\section{Matching a low-resistance plasma load with two elements}

A load $R+jX$ with $0<R<R_0$ is matched to a generator of resistance $R_0$ by a shunt capacitor on the generator side and a series reactance on the load side. The two settings are
\begin{equation}
X_{\mathrm t}=X_{\mathrm m}+X=+\sqrt{R(R_0-R)},\qquad
B=\frac{1}{R_0}\sqrt{\frac{R_0}{R}-1}.
\label{eq:result}
\end{equation}
Here $X_{\mathrm m}$ is the series reactance of the match, $X_{\mathrm t}$ is the total series reactance of match and load, and $B=\omega C$ is the susceptance of the shunt capacitor. This page obtains the condition from a circuit with two unknowns, puts in numbers for an etcher, and compares the outcome with a derivation for a general load.

\subsection{Conventions and premises}

\begin{itemize}
\item Voltages and currents are peak phasors with time factor $e^{j\omega t}$. An inductor has reactance $+\omega L$, a capacitor has reactance $-1/(\omega C)$, and the mean power in a resistance $R$ carrying current $I$ is $\frac12 R|I|^2$.
\item The generator is a voltage source $V_{\mathrm s}$ in series with a real resistance $R_0$.
\item The plasma and its feed form a linear series impedance at the drive frequency. It keeps its value when the match is adjusted.
\item The coil and the capacitor of the match are lossless until the section on coil resistance.
\end{itemize}

The example is a dielectric etcher with a CF$_4$/O$_2$ plasma, driven at 60 MHz from a generator with $R_0=50\,\Omega$. Its load is given as $1-j8\,\Omega$, so $X$ is negative and the load is capacitive.

\subsection{The circuit with two unknowns}

The unknowns are the voltage $V_1$ across the shunt capacitor and the current $I_2$ through the coil and the load. Current balance at the capacitor gives the first equation below, after multiplication by $R_0$. The voltage drop along the series branch gives the second:
\begin{equation}
(1+jb)\,V_1+R_0I_2=V_{\mathrm s},\qquad
V_1-(R+jX_{\mathrm t})\,I_2=0,\qquad b=R_0B .
\label{eq:circuit}
\end{equation}
Eliminating $V_1$ yields
\begin{equation}
I_2=\frac{V_{\mathrm s}}{D},\qquad
D=R_0+(1+jb)(R+jX_{\mathrm t}).
\label{eq:current}
\end{equation}

The generator can deliver at most $P_{\mathrm{av}}=|V_{\mathrm s}|^2/(8R_0)$, by the maximum power theorem for a linear source with resistance $R_0$. The fraction of this power that reaches the load is
\begin{equation}
T=\frac{\frac12R|I_2|^2}{P_{\mathrm{av}}}=\frac{4RR_0}{|D|^2},\qquad
|D|^2=(R_0-bX_{\mathrm t}+R)^2+(X_{\mathrm t}+bR)^2 .
\label{eq:fraction}
\end{equation}
Each square can be rewritten with $(p+q)^2=(p-q)^2+4pq$. The two products add up to $4R(R_0-bX_{\mathrm t})+4bRX_{\mathrm t}=4RR_0$, so that
\begin{equation}
T=\frac{4RR_0}{4RR_0+(R_0-R-bX_{\mathrm t})^2+(X_{\mathrm t}-bR)^2}.
\label{eq:squares}
\end{equation}
This form shows the match directly. The fraction cannot exceed 1, and it equals 1 if and only if both squares vanish:
\begin{equation}
bX_{\mathrm t}=R_0-R,\qquad X_{\mathrm t}=bR .
\label{eq:conditions}
\end{equation}

Both elements are needed for this load. Without the capacitor, $b=0$ and the first square is $(R_0-R)^2>0$. Without the coil, $X_{\mathrm t}=X<0$, and a capacitor with $b\ge0$ leaves $X_{\mathrm t}-bR<0$, so the second square cannot vanish. One capacitor and one coil are therefore the smallest network of this layout that matches the load.

\subsection{Numbers for the etcher}

Inserting the second condition of (\ref{eq:conditions}) into the first gives $b^2R=R_0-R$. For the etcher the right-hand side is $49\,\Omega$ and $R=1\,\Omega$. A capacitor requires the positive root, $b=7$, and the second condition then gives $X_{\mathrm t}=7\,\Omega$.

The coil must supply this total and also cancel the capacitive reactance of the load:
\begin{equation}
X_{\mathrm m}=X_{\mathrm t}-X=7\,\Omega+8\,\Omega=15\,\Omega .
\end{equation}
At the drive frequency the elements are
\begin{equation}
L=\frac{X_{\mathrm m}}{\omega}=39.8\ \mathrm{nH},\qquad
C=\frac{b}{\omega R_0}=371\ \mathrm{pF}.
\end{equation}

The table evaluates (\ref{eq:squares}) for the matched setting and for three others.

\begin{center}
\begin{tabular}{lccc}
\hline
Setting & $X_{\mathrm t}$ in $\Omega$ & $b$ & $T$ \\
\hline
Matched & $7$ & $7$ & $1$ \\
No capacitor, load reactance cancelled & $0$ & $0$ & $0.0769$ \\
Coil reactance set to the required total & $-1$ & $7$ & $0.0588$ \\
Total reactance with the wrong sign & $-7$ & $7$ & $0.0200$ \\
\hline
\end{tabular}
\end{center}

The third row shows why the word \emph{total} matters. The square root in (\ref{eq:result}) is the reactance left over after the load has been added. Using it as the coil reactance leaves the load reactance uncancelled.

\subsection{Comparison with the general statement}

The general derivation looks into the match from the generator and makes no use of the source voltage. The input admittance is
\begin{equation}
Y=jB+\frac{1}{R+jX_{\mathrm t}}
=\frac{R}{R^2+X_{\mathrm t}^2}
+j\left(B-\frac{X_{\mathrm t}}{R^2+X_{\mathrm t}^2}\right).
\label{eq:admittance}
\end{equation}
A match to $R_0$ means $Y=1/R_0$. The real part requires $R^2+X_{\mathrm t}^2=RR_0$, hence $X_{\mathrm t}^2=R(R_0-R)$. The imaginary part then requires $B=X_{\mathrm t}/(RR_0)$. With the positive root for $X_{\mathrm t}$ this is (\ref{eq:result}).

For the etcher, a numerical root of the real-part condition gives $X_{\mathrm t}=7\,\Omega$, and the imaginary part gives $R_0B=7$. The circuit with two unknowns gave $7\,\Omega$ and $7$. The agreement holds for every $R<R_0$, because (\ref{eq:conditions}) has the same solutions as $Y=1/R_0$.

The two descriptions also agree away from the match. With input impedance $Z_{\mathrm{in}}=1/Y$ and reflection coefficient $\Gamma=(Z_{\mathrm{in}}-R_0)/(Z_{\mathrm{in}}+R_0)$, multiplying numerator and denominator by $1+jB(R+jX_{\mathrm t})$ gives
\begin{equation}
\Gamma=\frac{(R-R_0+bX_{\mathrm t})+j(X_{\mathrm t}-bR)}{D},
\qquad |\Gamma|^2=1-T .
\label{eq:reflection}
\end{equation}
The numerator contains the same two squares as (\ref{eq:squares}). Zero reflection and full power transfer are thus the same condition.

Three features of the general statement can be read from the circuit:
\begin{itemize}
\item The load reactance enters through the sum $X_{\mathrm m}+X$. A change in $X$ shifts the required coil reactance and leaves the required capacitor unchanged.
\item The signs of $X_{\mathrm t}$ and $B$ are equal, since $X_{\mathrm t}=bR$. The second root, with both signs negative, calls for a shunt inductor.
\item For $R>R_0$ the condition $b^2R=R_0-R$ has no real solution, so this layout cannot match such a load. For $R=R_0$ it gives $b=0$ and $X_{\mathrm t}=0$.
\end{itemize}

\subsection{When the load moves and the match stays}

Let the match be set for $R+jX$, and let the load change to $R'+j(X+\delta)$ at the same frequency. The matched setting satisfies $R_0=R(1+b^2)=R(1+jb)(1-jb)$. With $X_{\mathrm t}=bR$ the denominator in (\ref{eq:current}) factorises:
\begin{equation}
D=(1+jb)\left[R(1-jb)+R'+j(bR+\delta)\right]
=(1+jb)(R+R'+j\delta).
\end{equation}
Since $|1+jb|^2=R_0/R$, the transmitted fraction becomes
\begin{equation}
T=\frac{4R'R_0}{|D|^2}=\frac{4RR'}{(R+R')^2+\delta^2}.
\label{eq:drift}
\end{equation}
The generator resistance has dropped out. Once the match is set, the tolerance to a moving load is fixed by the load resistance for which it was set.

For $R'=R$ the fraction falls to one half at $|\delta|=2R$, which is $2\,\Omega$ for the etcher. The same shift is produced by a relative change of 0.133 in the coil inductance. If the load moves to $2-j7\,\Omega$, then (\ref{eq:drift}) gives $T=0.800$, and a fraction 0.200 of the available power is reflected.

Matches set for load resistances of 1, 2 and 5 $\Omega$ are compared in the figure, which shows $T$ from (\ref{eq:drift}) against the reactance shift $\delta$. In each case the match stays fixed and the load resistance keeps its value, $R'=R$. The peak is narrowest for the etcher and widens in proportion to $R$, so the same shift costs the most power at the lowest load resistance.

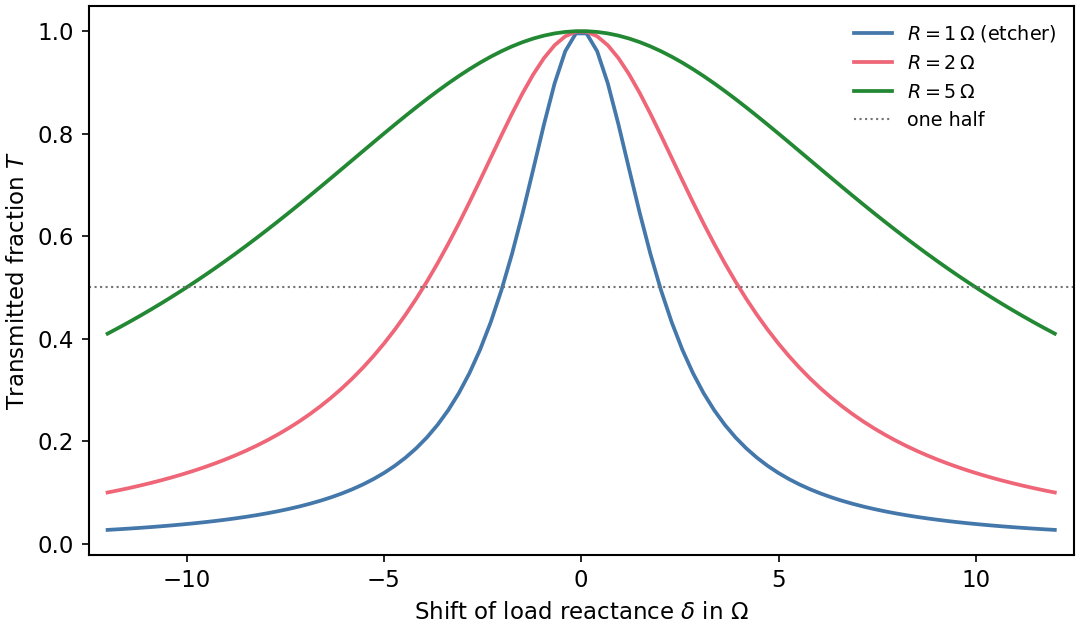

An error in the capacitor alone changes $b$ to $b+\beta$. The two squares in (\ref{eq:squares}) then sum to $\beta^2(X_{\mathrm t}^2+R^2)=\beta^2RR_0$, and
\begin{equation}
T=\frac{1}{1+\beta^2/4}.
\end{equation}
Half the power is lost at $|\beta|=2$. For the etcher this is a relative change of 0.286 in the capacitance.

\subsection{Currents and voltages at the match}

Let the load receive a power $P=1000$ W. All amplitudes follow from this power and the impedances:
\begin{equation}
|I_2|=\sqrt{\frac{2P}{R}}=44.7\ \mathrm A,\qquad
|V_1|=\sqrt{2PR_0}=316\ \mathrm V .
\end{equation}
The generator supplies $|V_1|/R_0=6.32$ A. The load current is larger by the factor $\sqrt{R_0/R}=7.07$. The capacitor carries $B|V_1|=44.3$ A, and the voltage across the coil is $X_{\mathrm m}|I_2|=671$ V. These are the peak values that the two components must withstand in the model.

The large load current is consistent with current balance. The generator current is in phase with $V_1$, while the capacitor current leads $V_1$ by a quarter period. Their magnitudes therefore combine as
\begin{equation}
|I_2|^2=\left(\frac{|V_1|}{R_0}\right)^2+(B|V_1|)^2 .
\end{equation}

\subsection{Coil resistance}

Give the coil a series resistance $r_{\mathrm c}$, with an assumed value of $0.1\,\Omega$. It carries the same current as the load. The match therefore sees the resistance $R+r_{\mathrm c}$, and (\ref{eq:result}) holds with $R$ replaced by this sum, provided that $R+r_{\mathrm c}<R_0$. The power divides in proportion to resistance, so the largest fraction of the available power that can reach the load is
\begin{equation}
\eta=\frac{R}{R+r_{\mathrm c}}=0.909.
\end{equation}
The new settings are $L=40.7$ nH and $C=354$ pF. Zero reflection now means that the full available power enters the match. For a load power of 1000 W the coil dissipates $Pr_{\mathrm c}/R=100$ W, although the reflected power is zero.